## Question

**Is there a best trace width for a spiral inductor, and is it the same for the outer turns?**

I am choosing the trace widths of a planar spiral inductor turn by turn. A wider trace has a lower DC resistance, but it also presents more metal to the magnetic field of the other turns, which drives eddy currents in it. Which width gives the least resistance at a given frequency, and how does the loss divide between the two mechanisms there? What changes for the outer turns of the same spiral, where the field normal to the trace is weaker than at the innermost turn? I would like to see the derivation with its assumptions.

## Answer

With weak eddy currents, a thin trace of conductivity $\sigma$ and thickness $t$ has its least resistance at the width $\sqrt{2/(\sigma\omega t|b|)}$, where $\omega$ is the angular frequency and $b$ is the normal field per unit coil current. At that width the eddy-current (proximity) part of the resistance is one third of the ohmic part. A weaker field moves the optimum to a larger width, until it reaches the cap placed on the width to keep the turns apart.

### 1. Premises and conventions

Units are SI. Currents and fields are complex peak amplitudes with the time factor $e^{i\omega\tau}$, where $\tau$ is time. Resistances and powers are per unit length of trace.

1. **Geometry.** Each turn is treated as a straight strip along $y$, occupying $-w/2\le x\le w/2$, with $z$ normal to the plane of the spiral. Nothing depends on $y$. The metal is non-magnetic and obeys Ohm's law, $J=\sigma E$, with both vectors along $y$.
2. **Thin metal.** The thickness is below both the width and the skin depth $\delta=\sqrt{2/(\mu_0\sigma\omega)}$. The strip is modelled as a sheet, with $J$ independent of $z$.
3. **Quasistatics.** Every turn carries the same current $I$. Displacement and substrate currents are left out, so the loss is the Joule heat in the metal.
4. **Prescribed field.** The other turns produce a normal field $B=bI$, taken as uniform across the strip. The coefficient $b$ is real, of either sign, and independent of the widths: the centre lines of the turns stay fixed while the widths are varied.
5. **Weak eddy currents.** The magnetic field of the strip's own current is left out of Faraday's law. Section 6 restores this field and bounds its effect.

### 2. The current distribution

Since nothing depends on $y$, the $z$ component of Faraday's law reads

$$\frac{dE}{dx}=-i\omega B=-i\omega bI .$$

The right side is constant across the strip, so

$$E(x)=E_0-i\omega bI\,x .$$

The constant $E_0$ is fixed by the total current. The term linear in $x$ integrates to zero over the symmetric interval, which leaves

$$I=t\int_{-w/2}^{w/2}\sigma E\,dx=\sigma t w E_0 .$$

The current density is therefore

$$J(x)=\frac{I}{wt}-i\sigma\omega bI\,x . \tag{1}$$

The first term is the uniform transport current. The second is the eddy current, which runs forward along one edge and back along the other and carries no net current. It makes $|J|$ largest at the edges: this is the current crowding.

### 3. The resistance

The time-averaged Joule heat per unit volume is $|J|^2/(2\sigma)$. Define the resistance $R$ by equating the heat per unit length to $R|I|^2/2$:

$$R=\frac{t}{\sigma|I|^2}\int_{-w/2}^{w/2}|J|^2\,dx .$$

Because $b$ is real, the two terms of (1) are in quadrature, and their squared magnitudes add:

$$|J|^2=|I|^2\left(\frac{1}{w^2t^2}+\sigma^2\omega^2b^2x^2\right).$$

The integral of $x^2$ across the strip is $w^3/12$, so

$$R(w)=R_{\rm ohm}+R_{\rm prox}=\frac{1}{\sigma t w}+\frac{\sigma\omega^2b^2t\,w^3}{12}. \tag{2}$$

Two of the three powers of $w$ in the proximity term come from the square of the induced electric field, which grows with distance from the centre line. The third comes from the amount of metal in which that field acts.

### 4. The minimum

Differentiate (2) at fixed $b$, $\omega$, $\sigma$ and $t$:

$$\frac{dR}{dw}=-\frac{1}{\sigma t w^2}+\frac{\sigma\omega^2b^2t\,w^2}{4}=\frac{3R_{\rm prox}-R_{\rm ohm}}{w}.$$

For $b\ne0$ the derivative vanishes at $w^4=4/(\sigma\omega t b)^2$, which has one positive root. The last form of the derivative gives the division of the loss there:

$$\boxed{\,w_{\rm opt}=\sqrt{\frac{2}{\sigma\omega t|b|}}\,,\qquad R_{\rm prox}=\frac13R_{\rm ohm}\ \text{ at } w=w_{\rm opt}\,} \tag{3}$$

Three quarters of the heat is then ohmic and one quarter is due to eddy currents. The resistance at this width is

$$R_{\min}=\frac{4}{3\sigma t\,w_{\rm opt}}=\frac43\sqrt{\frac{\omega|b|}{2\sigma t}} . \tag{4}$$

To see that this is the global minimum, put $u=w/w_{\rm opt}$, so that $u^2=\sigma\omega t|b|w^2/2$. Equation (2) becomes

$$R=R_{\rm ohm}\left(1+\frac{u^4}{3}\right)=R_{\min}\left(\frac{3}{4u}+\frac{u^3}{4}\right). \tag{5}$$

Subtracting $R_{\min}$ and factorising,

$$\frac{R}{R_{\min}}-1=\frac{u^4-4u+3}{4u}=\frac{(u-1)^2(u^2+2u+3)}{4u},$$

which is positive for every positive $u$ other than 1. The derivative above also shows that $R$ falls monotonically for $u<1$ and rises for $u>1$.

The factor one third can be read from (1). At an edge, the ratio of the eddy current density to the transport current density has magnitude $\sigma\omega t|b|w^2/2=u^2$. The optimum is thus the width at which the two have equal amplitudes at the edges, and the mean square of a linear profile through zero is one third of its squared edge value.

### 5. From one turn to the next

The resistance of the coil is the sum over turns of length times $R$. By premise 4, each term depends on the width of its own turn and on no other, so the turns can be optimised separately. For an outer and an inner turn of the same metal at the same frequency, (3) and (4) give

$$\frac{w_{\rm opt,out}}{w_{\rm opt,in}}=\sqrt{\frac{|b_{\rm in}|}{|b_{\rm out}|}},\qquad \frac{R_{\min,\rm out}}{R_{\min,\rm in}}=\sqrt{\frac{|b_{\rm out}|}{|b_{\rm in}|}} .$$

The turn in the weaker field has the larger optimum width and the smaller minimum resistance, with the same ratio of one third.

To keep a required gap between neighbouring turns on their fixed centre lines, we cap every turn at the same width $w_{\max}$, the pitch minus the gap. Since $R$ falls all the way up to $w_{\rm opt}$, the best allowed width is the smaller of $w_{\rm opt}$ and $w_{\max}$. By (3), the limit takes over when

$$|b|<b_c=\frac{2}{\sigma\omega t\,w_{\max}^2}. \tag{6}$$

Such a turn, drawn at $w_{\max}$, has $u^2=|b|/b_c$. Its ratio $R_{\rm prox}/R_{\rm ohm}$ is $(b/b_c)^2/3$, which is below one third.

### 6. What "weak" means

Keep premises 1 to 4 and drop premise 5. Up to a constant, the strip's own current produces the vector potential

$$A(x)=-\frac{\mu_0t}{2\pi}\int_{-w/2}^{w/2}J(x')\ln|x-x'|\,dx' ,$$

whose normal field is $dA/dx$. Faraday's law now integrates to $E=\text{const}-i\omega(bIx+A)$.

Put $\xi=2x/w$ and $J=(I/wt)\,[1+h(\xi)]$, and let $\langle\cdot\rangle$ denote the average over $-1\le\xi\le1$. The total current is $I$, so $\langle h\rangle=0$, and the definition of $R$ gives $R/R_{\rm ohm}=1+\langle|h|^2\rangle$. Ohm's law becomes

$$1+h=\text{const}\mp iu^2\xi-i\lambda\,G(1+h),$$

where the upper sign holds for positive $b$, and

$$\lambda=\frac{\mu_0\sigma t\omega w}{4\pi},\qquad (G\phi)(\xi)=-\int_{-1}^{1}\phi(\xi')\ln|\xi-\xi'|\,d\xi' .$$

Subtracting the average removes the constant. With $\tilde G\phi=G\phi-\langle G\phi\rangle$ and $g=\tilde G1$,

$$h+i\lambda\tilde Gh=-i\left(\pm u^2\xi+\lambda g\right). \tag{7}$$

Integration by parts gives the two functions needed:

$$g=2\ln2-1-(1+\xi)\ln(1+\xi)-(1-\xi)\ln(1-\xi),$$

$$G\xi=\xi+(1-\xi^2)\operatorname{artanh}\xi .$$

Their mean squares define two constants,

$$v=\langle g^2\rangle=\frac73-\frac{2\pi^2}{9},\qquad \kappa=3\langle(G\xi)^2\rangle=1+\frac{2\pi^2}{15},$$

with the values $v$ = 0.140 and $\kappa$ = 2.32.

**Upper bound.** Take the mean squared magnitude of both sides of (7). The kernel is real and symmetric, so $\tilde G$ is Hermitian on functions of zero mean, and the cross terms on the left cancel. On the right the cross term vanishes because $\xi$ is odd and $g$ is even. Hence

$$\langle|h|^2\rangle+\lambda^2\langle|\tilde Gh|^2\rangle=\frac{u^4}{3}+v\lambda^2 ,$$

and $\langle|h|^2\rangle$ cannot exceed the right side.

**Lower bound.** Multiply (7) by $\xi$, average, and use the symmetry of the kernel to obtain $\langle(\xi+i\lambda G\xi)\,h\rangle=\mp iu^2/3$. The Cauchy–Schwarz inequality then gives

$$\frac{u^4}{9}\le\frac{1+\kappa\lambda^2}{3}\,\langle|h|^2\rangle .$$

Together the two bounds read

$$1+\frac{u^4}{3(1+\kappa\lambda^2)}\le\frac{R}{R_{\rm ohm}}\le1+\frac{u^4}{3}+v\lambda^2 . \tag{8}$$

Both sides tend to (5) as $\lambda\to0$. Since $v<\kappa$, "weak" can be taken to mean that $\kappa\lambda^2$ is small compared with 1. At the optimum width, (3) turns $\lambda$ into

$$\lambda_{\rm opt}=\frac{\mu_0}{2\pi|b|\,w_{\rm opt}} , \tag{9}$$

which grows as $|b|^{-1/2}$ at fixed frequency. A turn in a weaker field therefore meets the condition less well at its own optimum.

### 7. Numerical illustration: the outer turns of a ten-turn spiral

Model the spiral as ten concentric rings of radii $r_k=r_1+(k-1)p$, with $r_1$ = 40 µm and pitch $p$ = 10 µm. The thickness is 1 µm, the largest allowed width is 8 µm and the frequency is 1.5 GHz. The model metal has an assumed conductivity of 5 × 10⁷ S/m, which gives a skin depth of 1.84 µm, larger than the thickness.

For $b_k$ take the field of the other nine rings, treated as filaments, on the centre line of ring $k$. The Biot–Savart law for circular loops, evaluated in their plane, gives

$$b_k=\frac{\mu_0}{2\pi}\sum_{n\ne k}\left[\frac{\mathrm K(m)}{r_n+r_k}+\frac{\mathrm E(m)}{r_n-r_k}\right],\qquad m=\frac{4r_nr_k}{(r_n+r_k)^2}.$$

Here $\mathrm K$ and $\mathrm E$ are the complete elliptic integrals with parameter $m$, and positive $b_k$ points along the field at the centre of the coil. The table lists the four outer turns, with the innermost turn for comparison. The widths follow from (3) and the limit $w_{\max}$. The last three columns are evaluated at the best allowed width, with $R$ from (2).

| Turn | $b_k$ (mT/A) | $w_{\rm opt}$ (µm) | Best allowed width (µm) | $R_{\rm prox}/R_{\rm ohm}$ | $R$ (Ω/mm) | Bounds (8) on $R$ (Ω/mm) |
|---|---|---|---|---|---|---|
| 1 | 99.6 | 6.53 | 6.53 | 0.333 | 4.08 | 3.90 to 4.12 |
| 7 | 19.2 | 14.9 | 8 | 0.0278 | 2.57 | 2.55 to 2.62 |
| 8 | 7.02 | 24.6 | 8 | 0.00373 | 2.51 | 2.51 to 2.56 |
| 9 | −8.21 | 22.7 | 8 | 0.00511 | 2.51 | 2.51 to 2.56 |
| 10 | −33.4 | 11.3 | 8 | 0.0848 | 2.71 | 2.66 to 2.76 |

The threshold (6) is $b_c$ = 66.3 mT/A. The innermost turn lies above it, so its optimum fits and it shows the ratio of one third. The field reverses between turns 8 and 9, and its magnitude is below $b_c$ on all four outer turns, so they are best drawn at the full allowed width. At that width $\kappa\lambda^2$ = 0.33, and the bounds (8) put their resistances within 3 percent of (2).

The minimum of $R(w)$ moves to a larger width and a lower resistance as the field weakens, as the curves of (2) for turns 1, 10 and 7 at 1.5 GHz and $t$ = 1 µm show. Turn 1 has its minimum at 6.53 µm, inside the cap of 8 µm, while turns 10 and 7 are still falling at the cap and lie close to the ohmic part. Their minima, at 11.3 and 14.9 µm, are only indicative, because $\kappa\lambda^2$ grows as $w^2$ and is no longer small there.

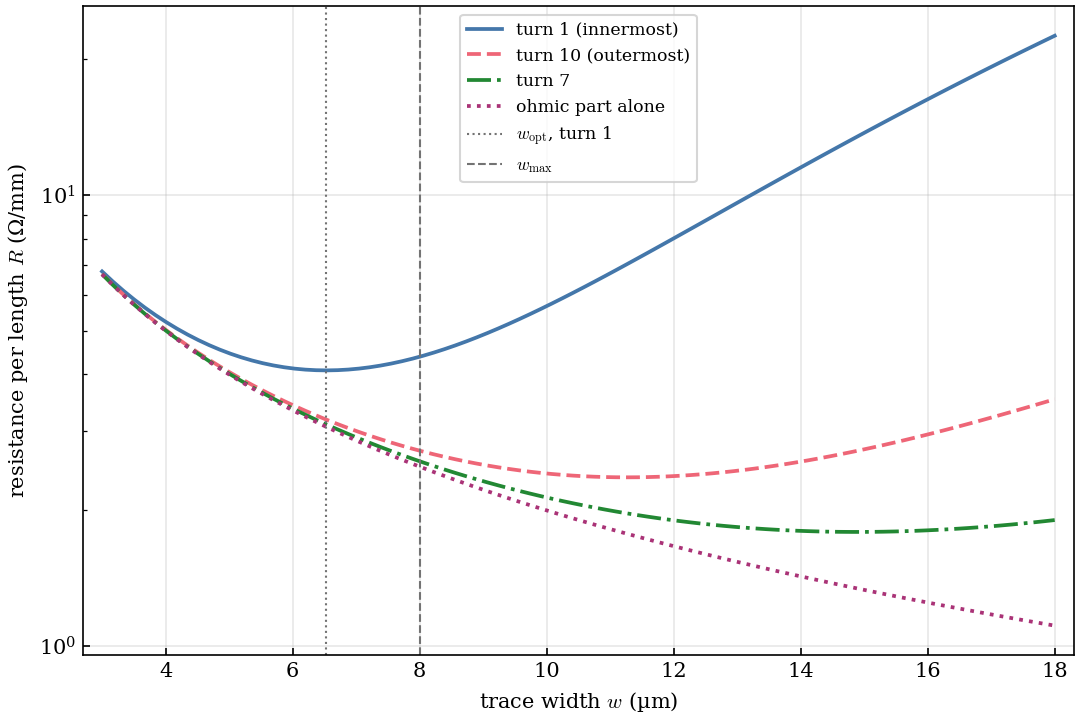

On the outermost turn the field is weaker than on the innermost by a factor of 2.98, so its optimum width is larger by a factor of 1.73. Giving it the width of the innermost turn would make its resistance 3.18 Ω/mm. Widening it to 8 µm lowers this by 15 percent. A gain remains when the strip's own field is included, because the lower bound for the narrow trace, 3.16 Ω/mm, exceeds the upper bound for the wide one, 2.76 Ω/mm.

The optimum (3) of the outermost turn would shrink to $w_{\max}$ at 2.97 GHz. There (9) gives $\kappa\lambda^2$ = 1.3, which is above 1, and turns 7 to 9, in still weaker fields, reach that point at higher frequencies. Throughout the frequency range in which a trace of full width has weak eddy currents, the four outer turns of this model spiral therefore have their least allowed resistance at $w_{\max}$.